# Two-barrier mosaic contact: crossover temperature from three saturation currents

## Data and task

A model contact on n-type Si is a mosaic of Ti and W areas. By assumption the Ti areas have the lower barrier. The forward current density follows

$$J(V,T)=J_s(T)\left[e^{qV/kT}-1\right],$$

where $V$ is the junction voltage, $q>0$ is the elementary charge and $J_s$ refers to the total contact area. The readings below are made up for this exercise and rounded as data are.

| Reading | $T$ (K) | $J_s$ (A/cm²) |
|---|---|---|
| 1 | 450 | 0.920 |
| 2 | 225 | 1.46 × 10⁻⁷ |
| 3 | 150 | 1.57 × 10⁻¹³ |

- Each $J_s$ has a standard uncertainty of 3 %, rounding included. The three errors are independent.
- The temperatures are taken as free of error.
- The Richardson constant is assumed to be $A^*=$ 110 A/(cm² K²) in both kinds of area, with an assumed standard uncertainty of 10 %.

**Find:** both barriers, the area fraction of the low barrier, and the temperature below which the low areas carry more than half the current, each with its uncertainty.

## Model

Premises:

- The areas do not interact and share the same junction voltage.
- Transport is thermionic, with equal $A^*$.
- The barriers depend on neither temperature nor bias.

Barriers are written in volts: $P$ in the high areas, $P-D$ in the low areas, with $D>0$. The low areas cover the fraction $f$ of the contact, $0<f<1$. Parallel currents add:

$$J_s=A^*T^2\left[(1-f)e^{-qP/kT}+f\,e^{-q(P-D)/kT}\right].$$

The bias factor is common to both terms, so the current shares do not depend on $V$.

## Crossover temperature

The low areas carry more than half the current when their term exceeds the other:

$$f\,e^{qD/kT}>1-f\quad\Longleftrightarrow\quad \frac{qD}{kT}>\Lambda,\qquad \Lambda=\ln\frac{1-f}{f}.$$

For $f<1/2$, $\Lambda$ is positive and the condition becomes

$$\boxed{T<T^*=\frac{qD}{k\ln[(1-f)/f]}}$$

The share of the low areas at any $T$ follows by inserting $qD/k=\Lambda T^*$:

$$w(T)=\frac{1}{1+\exp[\Lambda(1-T^*/T)]}.$$

## Inversion in closed form

The temperatures are $T_j=T_1/j$ with $j=1,2,3$. Define

$$m_j=\frac{J_{s,j}}{A^*T_j^2},\qquad x=e^{-qP/kT_1},\qquad y=e^{-q(P-D)/kT_1}.$$

Dividing the temperature by $j$ raises each Boltzmann factor to the power $j$:

$$m_j=(1-f)x^j+f\,y^j,\qquad y>x.$$

These are the first three moments of a two-point distribution with weights $1-f$ and $f$. Direct expansion gives

$$m_2-m_1^2=f(1-f)(y-x)^2,$$
$$m_3-m_1m_2=f(1-f)(x+y)(y-x)^2,$$
$$m_1m_3-m_2^2=f(1-f)\,xy\,(y-x)^2.$$

Ratios of these remove $f$:

$$s=x+y=\frac{m_3-m_1m_2}{m_2-m_1^2},\qquad p=xy=\frac{m_1m_3-m_2^2}{m_2-m_1^2}.$$

So $x$ and $y$ are the roots of $z^2-sz+p=0$. Since $y>x$,

$$y=\tfrac12\left(s+\sqrt{s^2-4p}\right),\qquad x=\frac{p}{y},\qquad f=\frac{m_1-x}{y-x}.$$

The solution is unique, because the order $y>x$ fixes which root belongs to which area. The barriers are

$$P=-\frac{kT_1}{q}\ln x,\qquad P-D=-\frac{kT_1}{q}\ln y,\qquad D=\frac{kT_1}{q}\ln\frac{y}{x}.$$

In terms of the roots,

$$T^*=T_1\,\frac{\ln(y/x)}{\ln[(1-f)/f]}.$$

## Numbers

1. Reduced currents: $m_1=$ 4.130 × 10⁻⁸, $m_2=$ 2.622 × 10⁻¹⁴, $m_3=$ 6.343 × 10⁻²⁰.
2. Roots: $x=$ 3.138 × 10⁻⁸, $y=$ 2.512 × 10⁻⁶.
3. Area fraction: $f=$ 0.00400, which is below $1/2$, so a crossover exists.
4. Barriers: $P=$ 0.670 V and $P-D=$ 0.500 V, hence $D=$ 0.170 V.
5. Logarithm: $\Lambda=$ 5.52.
6. Crossover: $T^*=$ 357 K, between readings 1 and 2.

At 300 K the low areas carry the share $w=$ 0.742 of the current, while covering the fraction 0.00400 of the area.

The temperature $T$ is varied from 150 K to 450 K in the plot of the two current shares, with $f=$ 0.00400 and $D=$ 0.170 V held fixed. The share of the low areas falls steadily on heating, and the two curves cross at one half at $T^*=$ 357 K. The change of regime is gradual, so both kinds of area carry a substantial part of the current around $T^*$.

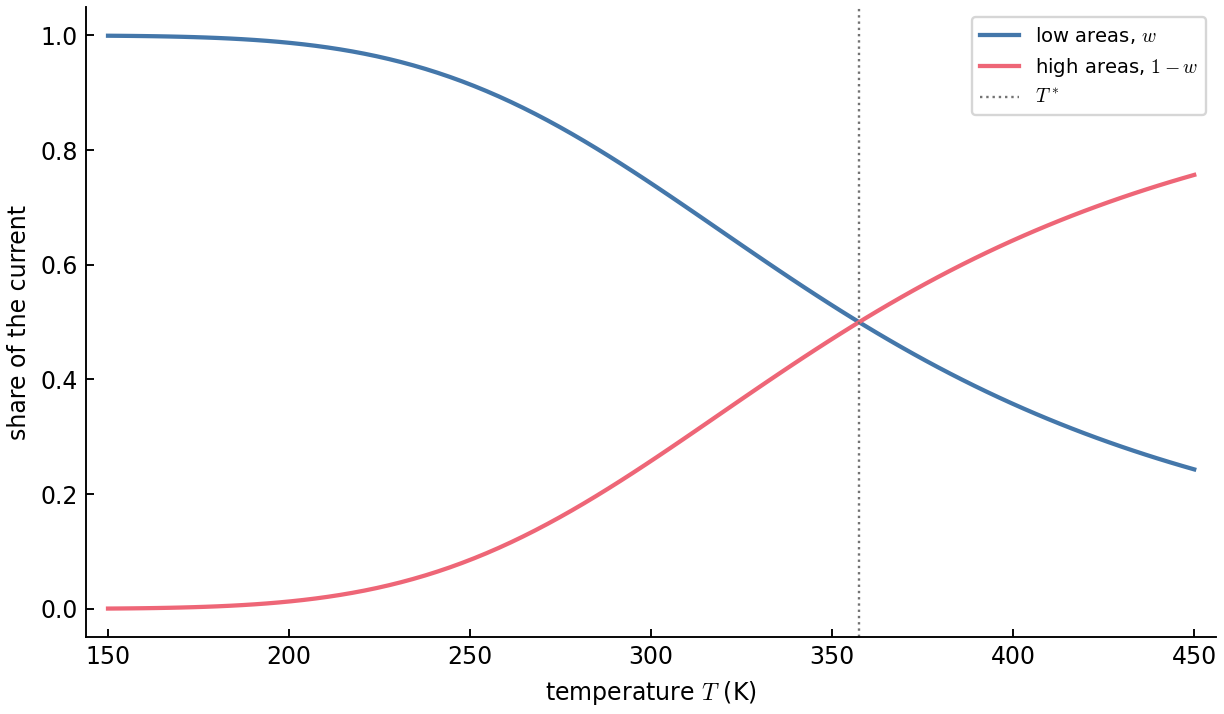

## How errors carry through

### Inverting the differential

Small changes of the parameters change the moments by

$$\delta m_j=(1-f)j x^{j-1}\delta x+f j y^{j-1}\delta y+(y^j-x^j)\delta f.$$

Take any cubic $Q(z)=c_0+c_1z+c_2z^2+c_3z^3$ and form the weighted sum:

$$\sum_{j=1}^{3}c_j\,\delta m_j=(1-f)Q'(x)\delta x+fQ'(y)\delta y+[Q(y)-Q(x)]\delta f.$$

A suitable $Q$ isolates one parameter at a time.

- **For $\delta x$:** $Q=(z-y)^2(z-x)$. Then $Q'(y)=0$, $Q(x)=Q(y)$ and $Q'(x)=(y-x)^2$, so
$$(1-f)(y-x)^2\delta x=y(2x+y)\delta m_1-(x+2y)\delta m_2+\delta m_3.$$
- **For $\delta y$:** exchange $x$ and $y$ in $Q$. This gives
$$f(y-x)^2\delta y=x(x+2y)\delta m_1-(2x+y)\delta m_2+\delta m_3.$$
- **For $\delta f$:** $Q=-2z^3+3(x+y)z^2-6xyz$. Then $Q'=6(z-x)(y-z)$ vanishes at both roots and $Q(y)-Q(x)=(y-x)^3$, so
$$(y-x)^3\delta f=-6xy\,\delta m_1+3(x+y)\delta m_2-2\,\delta m_3.$$

### Logarithmic sensitivities

Let $\varepsilon_j=\delta m_j/m_j$. At fixed $A^*$ this is the relative error of $J_{s,j}$. Write

$$\frac{\delta x}{x}=\sum_j a_j\varepsilon_j,\qquad \frac{\delta y}{y}=\sum_j b_j\varepsilon_j,\qquad \frac{\delta f}{f}=\sum_j g_j\varepsilon_j.$$

The coefficients follow from the three relations above. For example,

$$a_1=\frac{m_1\,y(2x+y)}{(1-f)\,x\,(y-x)^2},\qquad g_2=\frac{3m_2(x+y)}{f(y-x)^3}.$$

For the crossover, $\delta\Lambda=-\delta f/[f(1-f)]$. Differentiating $\ln T^*$ gives

$$\frac{\delta T^*}{T^*}=\sum_jS_j\varepsilon_j,\qquad S_j=\frac{b_j-a_j}{\ln(y/x)}+\frac{g_j}{(1-f)\Lambda}.$$

| Reading $j$ | $a_j$ | $b_j$ | $g_j$ | $S_j$ |
|---|---|---|---|---|
| 1 | 1.39 | 0.106 | −0.320 | −0.351 |
| 2 | −0.689 | −1.09 | 3.28 | 0.504 |
| 3 | 0.330 | 1.03 | −2.08 | −0.219 |

Reading 2 has the largest $|S_j|$. With equal relative errors it contributes most to the variance of $T^*$.

### Independent current errors

Let $u$ be the relative standard uncertainty of each current. To first order the variances add:

$$\sigma_J(P)=\frac{kT_1}{q}u\sqrt{\sum_ja_j^2},\qquad \sigma_J(P-D)=\frac{kT_1}{q}u\sqrt{\sum_jb_j^2},$$
$$\sigma_J(D)=\frac{kT_1}{q}u\sqrt{\sum_j(b_j-a_j)^2},$$
$$\frac{\sigma_J(f)}{f}=u\sqrt{\sum_jg_j^2},\qquad \frac{\sigma_J(T^*)}{T^*}=u\sqrt{\sum_jS_j^2}.$$

The uncertainty of $D$ uses the differences $b_j-a_j$ because the same readings enter both barriers.

### Common error of the Richardson constant

If the true $A^*$ is larger by the small fraction $\alpha$, every $m_j$ is smaller by that fraction: $\varepsilon_1=\varepsilon_2=\varepsilon_3=-\alpha$. The coefficients then add with their signs:

$$\frac{\delta x}{x}=-\alpha\sum_ja_j=-\frac{\alpha\,y^2}{(1-f)(y-x)^2},\qquad
\frac{\delta y}{y}=-\alpha\sum_jb_j=-\frac{\alpha\,x^2}{f(y-x)^2}.$$

The closed forms follow because each $Q$ used for $\delta x$ and $\delta y$ vanishes at both roots. Its mean over the two-point distribution is therefore zero, and $\sum_jc_jm_j=-c_0$, with $c_0=-xy^2$ for $\delta x$ and $c_0=-x^2y$ for $\delta y$.

For $D$, $f$ and $T^*$ the sums are $\sum_j(b_j-a_j)$, $\sum_jg_j$ and $\sum_jS_j$. The standard uncertainty of $A^*$ multiplies the magnitude of each sum.

### Result

The errors of $A^*$ and of the currents are taken as independent, so the two contributions combine in quadrature.

| Quantity | Value | From $J_s$ | From $A^*$ | Combined |
|---|---|---|---|---|
| $P$ (V) | 0.670 | 0.0018 | 0.0040 | 0.0044 |
| $P-D$ (V) | 0.500 | 0.0017 | 1.6 × 10⁻⁴ | 0.0018 |
| $D$ (V) | 0.170 | 0.0018 | 0.0038 | 0.0042 |
| $f$ | 0.00400 | 4.7 × 10⁻⁴ | 3.5 × 10⁻⁴ | 5.8 × 10⁻⁴ |
| $T^*$ (K) | 357 | 7.0 | 2.4 | 7.4 |

For $T^*$ the assumed uncertainty of $A^*$ contributes less than the current errors, although its relative size is larger. The signed sensitivities $S_j$ partly cancel in their sum, which is −0.066.

## Two checks

**Finite shift.** Multiply reading 2 by $e^u$ and solve the moment equations again. The full inversion gives $T^*=$ 363.0 K. The linear formula $T^*(1+S_2u)$ gives 362.8 K.

**Local Richardson slope.** Let $b=q/kT$. Differentiating the model current gives

$$-\frac{d\ln(J_s/T^2)}{db}=P-w(T)D.$$

This is the current-weighted mean barrier. At $T^*$ the share is $w=1/2$, so the slope is $P-D/2=$ 0.585 V. A further set of readings around $T^*$ would test the inferred parameters against this value.